# Λ doubling of a ¹Π state, e/f labels and the combination defect

**Problem.** Rotation couples a $^1\Pi$ state of a diatomic molecule to a $^1\Sigma^+$ state. Find the levels of definite parity and their splitting, evaluate the splitting constant in pure precession, and show how it follows from four lines of a $^1\Pi$–$^1\Sigma^+$ band. Illustrate the result with a model of the A $^1\Pi$ state of AlH.

## 1. Premises and conventions

Energies are divided by $hc$ and so expressed as wavenumbers. Angular momenta are in units of $\hbar$. The molecule-fixed $z$ axis is the internuclear axis, and $x_J=J(J+1)$.

**P1. Rigid singlet molecule.** The bond length is fixed at $r$ and the electron spin is zero. Nuclear spin and external fields are left out. With the reduced mass $\mu$ of the nuclei, the rotational constant of both electronic states is

$$B=\frac{\hbar}{4\pi c\,\mu r^2}. \tag{1}$$

**P2. Hamiltonian.** Let $\mathbf J$ be the total angular momentum and $\mathbf L$ the electronic orbital angular momentum about the centre of mass of the nuclei. The nuclei carry the angular momentum $\mathbf J-\mathbf L$, which has no component along their axis. Hence $J_z=L_z$, with the signed eigenvalue $\Lambda$, and

$$H=H_{\rm el}+B\left[(J_x-L_x)^2+(J_y-L_y)^2\right]. \tag{2}$$

**P3. Basis.** The electronic space is restricted to three eigenstates of $H_{\rm el}$: the components $|{+1}\rangle$ and $|{-1}\rangle$ of the $^1\Pi$ state, and the $^1\Sigma^+$ state $|0\rangle$.

**P4. Electronic phases.** Let $\sigma_v$ reflect all electron coordinates in the molecular $xz$ plane. The phases are chosen like those of Condon–Shortley spherical harmonics:

$$\sigma_v|{\pm1}\rangle=-|{\mp1}\rangle,\qquad \sigma_v|0\rangle=+|0\rangle. \tag{3}$$

The second relation is the meaning of the superscript in $\Sigma^+$.

**P5. Rotational phases.** With Euler angles $(\phi,\theta,\chi)$ and Wigner's $d$ functions, the rotational states are, up to a positive normalising factor that depends on $J$ alone,

$$|JM\Lambda\rangle\propto e^{iM\phi}\,d^J_{M\Lambda}(\theta)\,e^{i\Lambda\chi},$$

where $M$ is the space-fixed projection. The molecule-fixed components of $\mathbf J$ obey commutation rules with reversed sign, so $J_+=J_x+iJ_y$ lowers $\Lambda$ and $J_-=J_x-iJ_y$ raises it:

$$J_\pm|JM\Lambda\rangle=\sqrt{x_J-\Lambda(\Lambda\mp1)}\;|JM,\Lambda\mp1\rangle. \tag{4}$$

The operators $L_\pm=L_x\pm iL_y$ raise and lower the electronic $\Lambda$ in the normal way. They commute with the components of $\mathbf J$, because they act on the molecule-fixed electron coordinates while $\mathbf J$ acts on the Euler angles.

The basis states are the products $|\Lambda;J\rangle=|\Lambda\rangle|JM\Lambda\rangle$ with $J\ge|\Lambda|$. Since $H$ is invariant under rotations in space, it conserves $J$ and $M$ and its eigenvalues do not depend on $M$. The label $M$ is therefore suppressed.

## 2. Matrix of the Hamiltonian

**Step 1: expand the rotational energy.** Use $J_x^2+J_y^2=\mathbf J^2-J_z^2$ and $2(J_xL_x+J_yL_y)=J_+L_-+J_-L_+$ in (2). Then $H=H_0+V$, with

$$H_0=H_{\rm el}+B\left(\mathbf J^2-J_z^2+L_x^2+L_y^2\right),\qquad V=-B\,(J_+L_-+J_-L_+). \tag{5}$$

**Step 2: diagonal elements.** The operator $L_x^2+L_y^2$ commutes with $L_z$, so $H_0$ is diagonal in the basis. It also commutes with $\sigma_v$, so the elements for $\Lambda=+1$ and $\Lambda=-1$ are equal. Collect all terms independent of $J$ in the constants

$$E_\Pi=\langle 1|H_{\rm el}+B(L_x^2+L_y^2)|1\rangle-B,\qquad E_\Sigma=\langle 0|H_{\rm el}+B(L_x^2+L_y^2)|0\rangle .$$

The diagonal elements are then $E_\Pi+Bx_J$ and $E_\Sigma+Bx_J$. Their difference,

$$\Delta=E_\Pi-E_\Sigma ,$$

is independent of $J$. We assume $\Delta\neq0$; it may have either sign.

**Step 3: off-diagonal elements.** The product $J_-L_+$ raises $\Lambda$ by one in both factors of a basis state, and $J_+L_-$ lowers it by one in both. Thus $V$ preserves the condition $J_z=L_z$ and links $\Lambda=0$ to $\Lambda=\pm1$. It has no element between $\Lambda=+1$ and $\Lambda=-1$.

Define $a=\langle{+1}|L_+|0\rangle$, assumed nonzero and made real and positive by the choice of the phase of $|0\rangle$. Because $\mathbf L$ is an axial vector, the reflection reverses $L_x$ and $L_z$ and leaves $L_y$ unchanged. Therefore $\sigma_vL_-\sigma_v=-L_+$. Inserting $\sigma_v^2=1$ on both sides of $L_-$ and using (3) gives

$$\langle{-1}|L_-|0\rangle=(-1)(-1)\langle{+1}|L_+|0\rangle=a. \tag{6}$$

By (4), the rotational factor is $\sqrt{x_J}$ in both cases. In the order $\Lambda=+1,\,0,\,-1$, the matrix for $J\ge1$ is

$$H=Bx_J\,\mathbf 1+\begin{pmatrix}E_\Pi&v&0\\ v&E_\Sigma&v\\ 0&v&E_\Pi\end{pmatrix},\qquad v=-Ba\sqrt{x_J}. \tag{7}$$

For $J=0$ there is no $\Pi$ level, and the $\Sigma^+$ level lies at $E_\Sigma$.

## 3. Parity and the e/f labels

**Step 4: invert a basis state.** The inversion $E^*$ reverses the space-fixed coordinates of all particles. It reverses the internuclear axis, which is described by

$$(\phi,\theta,\chi)\to(\phi+\pi,\;\pi-\theta,\;\pi-\chi).$$

The new $x$ and $z$ axes are opposite to the old ones, and the $y$ axis is unchanged. As the electron positions are reversed too, their molecule-fixed coordinates change as $(x,y,z)\to(x,-y,z)$. On the electronic factor, $E^*$ therefore acts as $\sigma_v$, which by (3) gives $(-1)^\Lambda|{-\Lambda}\rangle$.

For the rotational factor use the identity $d^J_{M\Lambda}(\pi-\theta)=(-1)^{J+M}d^J_{M,-\Lambda}(\theta)$. The two exponentials supply $(-1)^M$ and $(-1)^\Lambda$, so

$$E^*|JM\Lambda\rangle=(-1)^{J+\Lambda}|JM,-\Lambda\rangle .$$

In the product the two factors $(-1)^\Lambda$ cancel:

$$E^*|\Lambda;J\rangle=(-1)^J|{-\Lambda};J\rangle. \tag{8}$$

**Step 5: form states of definite parity.** For integer $J$, a level of parity $+(-1)^J$ is called **e** and a level of parity $-(-1)^J$ is called **f**. By (8), every level of the $^1\Sigma^+$ state is an e level. The $^1\Pi$ state has one level of each kind for each $J\ge1$:

$$|e;J\rangle=\frac{|{+1};J\rangle+|{-1};J\rangle}{\sqrt2},\qquad |f;J\rangle=\frac{|{+1};J\rangle-|{-1};J\rangle}{\sqrt2}. \tag{9}$$

The labels are defined by parity, so they do not depend on the phases chosen in P4 and P5.

**Step 6: transform the coupling.** From (7) and (9),

$$\langle 0;J|V|e;J\rangle=\frac{v+v}{\sqrt2}=-\sqrt2\,Ba\sqrt{x_J},\qquad \langle 0;J|V|f;J\rangle=\frac{v-v}{\sqrt2}=0. \tag{10}$$

The two $\Pi$ diagonal elements of (7) are equal, so there is no element between $|e;J\rangle$ and $|f;J\rangle$ either. The f state is thus an eigenstate of (7), with the unshifted energy

$$E_f(J)=E_\Pi+Bx_J. \tag{11}$$

This proves that the coupling to a $^1\Sigma^+$ state shifts only e levels.

## 4. The splitting

**Step 7: solve the e block.** In the basis $|e;J\rangle$, $|0;J\rangle$ the remaining matrix is

$$H_e=Bx_J\,\mathbf 1+\begin{pmatrix}E_\Pi&\sqrt2\,v\\ \sqrt2\,v&E_\Sigma\end{pmatrix}.$$

Write an eigenvalue as $E_\Pi+Bx_J+\delta_J$. The secular equation becomes

$$\delta_J(\delta_J+\Delta)=2B^2a^2x_J. \tag{12}$$

Introduce the constant $q$ and the dimensionless coupling parameter $\eta_J$:

$$q=\frac{2B^2a^2}{\Delta},\qquad \eta_J=\frac{q\,x_J}{\Delta}=\frac{2B^2a^2x_J}{\Delta^2}\ge0. \tag{13}$$

The level that belongs to the $\Pi$ state is the root that vanishes as $a\to0$. For either sign of $\Delta$ it is

$$\delta_J=E_e(J)-E_f(J)=\frac{\Delta}{2}\left(\sqrt{1+4\eta_J}-1\right). \tag{14}$$

The trace of $H_e$ fixes the other eigenvalue. The $\Sigma^+$ level moves by the opposite amount, to

$$E_{\Sigma}(J)=E_\Sigma+Bx_J-\delta_J. \tag{15}$$

**Step 8: expand and bound the remainder.** With $\sqrt{1+4\eta}=1+2\eta-2\eta^2+\dots$, valid for $\eta<1/4$,

$$\delta_J=q\,x_J-\frac{q^2x_J^2}{\Delta}+\dots \tag{16}$$

To bound the error of the first term, write (12) as $\delta_J/(qx_J)=1/(1+\delta_J/\Delta)$. Equation (14) shows that $\delta_J/\Delta\ge0$, so this ratio is at most 1. It follows that $\delta_J/\Delta\le\eta_J$, and hence that the ratio is at least $1/(1+\eta_J)\ge1-\eta_J$:

$$1-\eta_J\le\frac{\delta_J}{q\,x_J}\le1. \tag{17}$$

For $\eta_J\ll1$ the Λ doubling is therefore

$$\boxed{E_e(J)-E_f(J)=q\,J(J+1)} \tag{18}$$

with a fractional error of at most $\eta_J$. Equation (18) also fixes the sign convention for $q$. By (13), $q$ has the sign of $\Delta$: a $\Sigma^+$ state below the $\Pi$ state pushes e above f, and one above it pushes e below f. To this order the f levels have the rotational constant $B$ and the e levels have $B+q$.

The ratio $\delta_J/(q\,x_J)$ of the exact splitting (14) to the approximation (18) depends on $\eta_J$ alone, for either sign of $\Delta$, and is plotted together with the upper bound 1 and the lower bounds $1/(1+\eta_J)$ and $1-\eta_J$. For small $\eta_J$ the exact curve follows both lower bounds closely, so $\eta_J$ is also a good estimate of the fractional error of (18). At stronger coupling the curves separate, and at $\eta_J=1$ the ratio has fallen to 0.62.

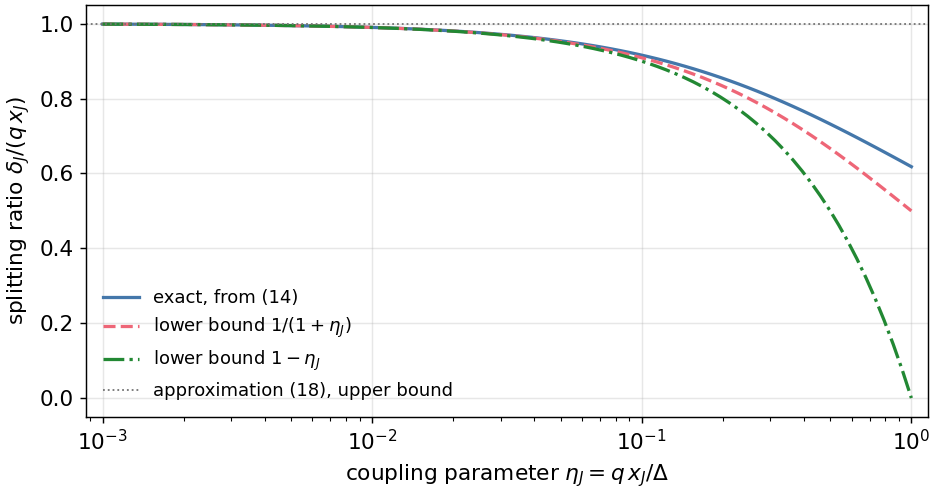

If the partner is a $^1\Sigma^-$ state instead, then $\sigma_v|0\rangle=-|0\rangle$. Its levels are f levels, the element (6) becomes $-a$, and the two results in (10) change places. The f levels of the $\Pi$ state are then shifted, and $E_e-E_f=-2B^2a^2x_J/\Delta$ to the same order.

## 5. The electronic matrix element

**Step 9: pure precession.** Add the premise that the three electronic states are the components $\Lambda=0,\pm1$ of one multiplet with a definite orbital quantum number $l\ge1$. This holds when one active electron occupies orbitals with a common radial factor and angular factors $Y_{l\Lambda}$, while the other electrons stay in a common state of zero orbital angular momentum. The ladder relation $L_+|l,0\rangle=\sqrt{l(l+1)}\,|l,1\rangle$ gives $a^2=l(l+1)$, and (13) becomes

$$\boxed{q=\frac{2B^2\,l(l+1)}{E_\Pi-E_\Sigma}} \tag{19}$$

For a p electron, $q=4B^2/\Delta$.

**Check of the factor.** Take $l=1$ and let $H_{\rm el}$ vanish on the whole multiplet. The electron is then uncoupled from the axis, and the levels must be those of a free rotor, $BK(K+1)$ with $K=J-1,\,J,\,J+1$.

In this case $L_x^2+L_y^2=2-\Lambda^2$, so $E_\Pi=0$, $E_\Sigma=2B$, $\Delta=-2B$ and $\eta_J=x_J$. Since $\sqrt{1+4x_J}=2J+1$, equation (14) gives $\delta_J=-2BJ$. Equations (11), (14) and (15) then yield $BJ(J+1)$, $BJ(J-1)$ and $B(J+1)(J+2)$, which are the three required values.

**Step 10: a doubly occupied σ orbital.** If the $\Sigma^+$ state has the configuration $\sigma^2$ and the $\Pi$ state has $\sigma\pi$, two electrons contribute and $a$ must be evaluated again. Take orthonormal s and p orbitals about the origin of $\mathbf L$, and put

$$\sigma=\sqrt{1-w}\;s+\sqrt w\;p_0,\qquad \pi=p_{+1},$$

where $w$ is the p weight of the σ orbital. The spatial parts of the singlet states are

$$|0\rangle=\sigma(1)\sigma(2),\qquad |{+1}\rangle=\frac{\sigma(1)\pi(2)+\pi(1)\sigma(2)}{\sqrt2}.$$

The one-electron raising operator annihilates $s$ and turns $p_0$ into $\sqrt2\,p_{+1}$, so it turns $\sigma$ into $\sqrt{2w}\,\pi$. Summing over both electrons,

$$L_+|0\rangle=\sqrt{2w}\,\big[\pi(1)\sigma(2)+\sigma(1)\pi(2)\big]=2\sqrt w\;|{+1}\rangle .$$

Hence

$$a^2=4w,\qquad q=\frac{8wB^2}{\Delta}. \tag{20}$$

For $w=1/2$ the σ pair holds one p electron on average, and (20) coincides with (19) for $l=1$. For $w=1$ it is twice as large.

## 6. Branches and the combination defect

**Step 11: selection rules.** Consider electric dipole transitions between the $^1\Pi$ state and a lower $^1\Sigma^+$ state, with a nonzero electronic transition moment. The lower state may be the perturbing state itself or another one. Its term values $F''(J)$ are left arbitrary, and its levels have parity $(-1)^J$.

The dipole operator is a vector and is odd under $E^*$. It therefore connects a lower level $J$ with upper levels $J'=J,\,J\pm1$ of parity $-(-1)^J$.

- For $J'=J\pm1$ the required parity equals $+(-1)^{J'}$. The R and P lines end on e levels and are **e–e** lines.
- For $J'=J$ the required parity equals $-(-1)^{J'}$. The Q lines join an upper f level to a lower e level and are **f–e** lines.

The mixing in Step 7 combines states of equal $J$ and parity, so it leaves these rules intact. Labelled by the lower $J$, the line positions are

$$\begin{aligned}R(J)&=E_e(J+1)-F''(J), &&J\ge0,\\ Q(J)&=E_f(J)-F''(J), &&J\ge1,\\ P(J)&=E_e(J-1)-F''(J), &&J\ge2.\end{aligned} \tag{21}$$

**Step 12: form two combination differences.** The lines $R(J)$ and $Q(J+1)$ end on the two members of the doublet $J+1$. The lines $Q(J)$ and $P(J+1)$ end on the two members of the doublet $J$. From (21), for $J\ge1$,

$$R(J)-Q(J+1)=F''(J+1)-F''(J)+\delta_{J+1},$$

$$Q(J)-P(J+1)=F''(J+1)-F''(J)-\delta_J .$$

Without Λ doubling both differences would equal the same interval of the lower state. Their mismatch is the combination defect $C(J)$. On subtraction the lower-state interval cancels:

$$C(J)=[R(J)-Q(J+1)]-[Q(J)-P(J+1)]=\delta_{J+1}+\delta_J. \tag{22}$$

No expansion has been used in (22), and any shift of the lower levels, such as that in (15), has dropped out.

**Step 13: insert the splitting.** Since $x_{J+1}+x_J=(J+1)(J+2)+J(J+1)=2(J+1)^2$, equation (18) gives

$$\boxed{[R(J)-Q(J+1)]-[Q(J)-P(J+1)]=2q\,(J+1)^2} \tag{23}$$

A plot of $C(J)$ against $(J+1)^2$ is thus a line through the origin with slope $2q$, which gives both the size and the sign of $q$.

The next term follows from (16) and $x_{J+1}^2+x_J^2=2(J+1)^2[(J+1)^2+1]$:

$$\frac{C(J)}{2(J+1)^2}=q\left\{1-\frac{q}{\Delta}\left[(J+1)^2+1\right]+\dots\right\}. \tag{24}$$

Equation (23) holds under P1–P5 for $J\ge1$ and $\eta_{J+1}\ll1$. By (17), its fractional error is at most $\eta_{J+1}$. The value (19) of $q$ needs the premise of Step 9 in addition.

## 7. Numerical illustration: a model of AlH A ¹Π

Model the A $^1\Pi$ and X $^1\Sigma^+$ states of AlH by the $\sigma\pi$ and $\sigma^2$ states of Step 10. The X state is both the perturber and the lower state of the band. The transition moment is taken to be nonzero; it comes from the s part of σ, because the dipole element between two p orbitals vanishes by parity.

The masses are 26.98 amu and 1.008 amu. The assumed parameters are a bond length $r$ = 1.65 Å, a gap $\Delta$ = 24000 cm⁻¹ and a p weight $w$ = 0.5. All results below are those of this model.

**Constants.** The reduced mass is 0.9717 amu, and (1) gives $B$ = 6.372 cm⁻¹. The assumed weight gives $a^2=2$, the pure precession value for $l=1$. Then $q=4B^2/\Delta$ = 0.00676776 cm⁻¹. It is positive, so e lies above f.

**Levels.** Take $J=10$ in (22), which requires the levels $J=10$ and $J=11$. With $E_\Sigma=0$ as the zero of energy, (11), (14) and (15) give the following values in cm⁻¹.

| $J$ | Parity of e | Parity of f | $F''(J)$ | $E_f(J)$ | $E_e(J)$ | $\delta_J$ |
|---|---|---|---|---|---|---|
| 10 | + | − | 700.211 | 24700.956 | 24701.700 | 0.7444 |
| 11 | − | + | 840.254 | 24841.147 | 24842.040 | 0.8933 |

The larger coupling parameter is $\eta_{11}$ = 3.72 × 10⁻⁵, so the condition for (23) is met.

**Lines.** Equation (21) gives:

| Line | Upper level | Position (cm⁻¹) |
|---|---|---|
| $R(10)$ | $J'=11$, e | 24141.829 |
| $Q(11)$ | $J'=11$, f | 24000.893 |
| $Q(10)$ | $J'=10$, f | 24000.744 |
| $P(11)$ | $J'=10$, e | 23861.447 |

**Defect.** The two combination differences are $R(10)-Q(11)$ = 140.936 cm⁻¹ and $Q(10)-P(11)$ = 139.298 cm⁻¹. Their mismatch is $C(10)$ = 1.638 cm⁻¹, the sum of the two doublet splittings in the first table.

Dividing by $2(J+1)^2$ = 242 recovers $q$ = 0.00676752 cm⁻¹ from the four lines. This lies below the pure precession value by the fraction 3.44 × 10⁻⁵, which agrees with the correction $(q/\Delta)[(J+1)^2+1]$ = 3.44 × 10⁻⁵ in (24) and is smaller than the bound $\eta_{11}$.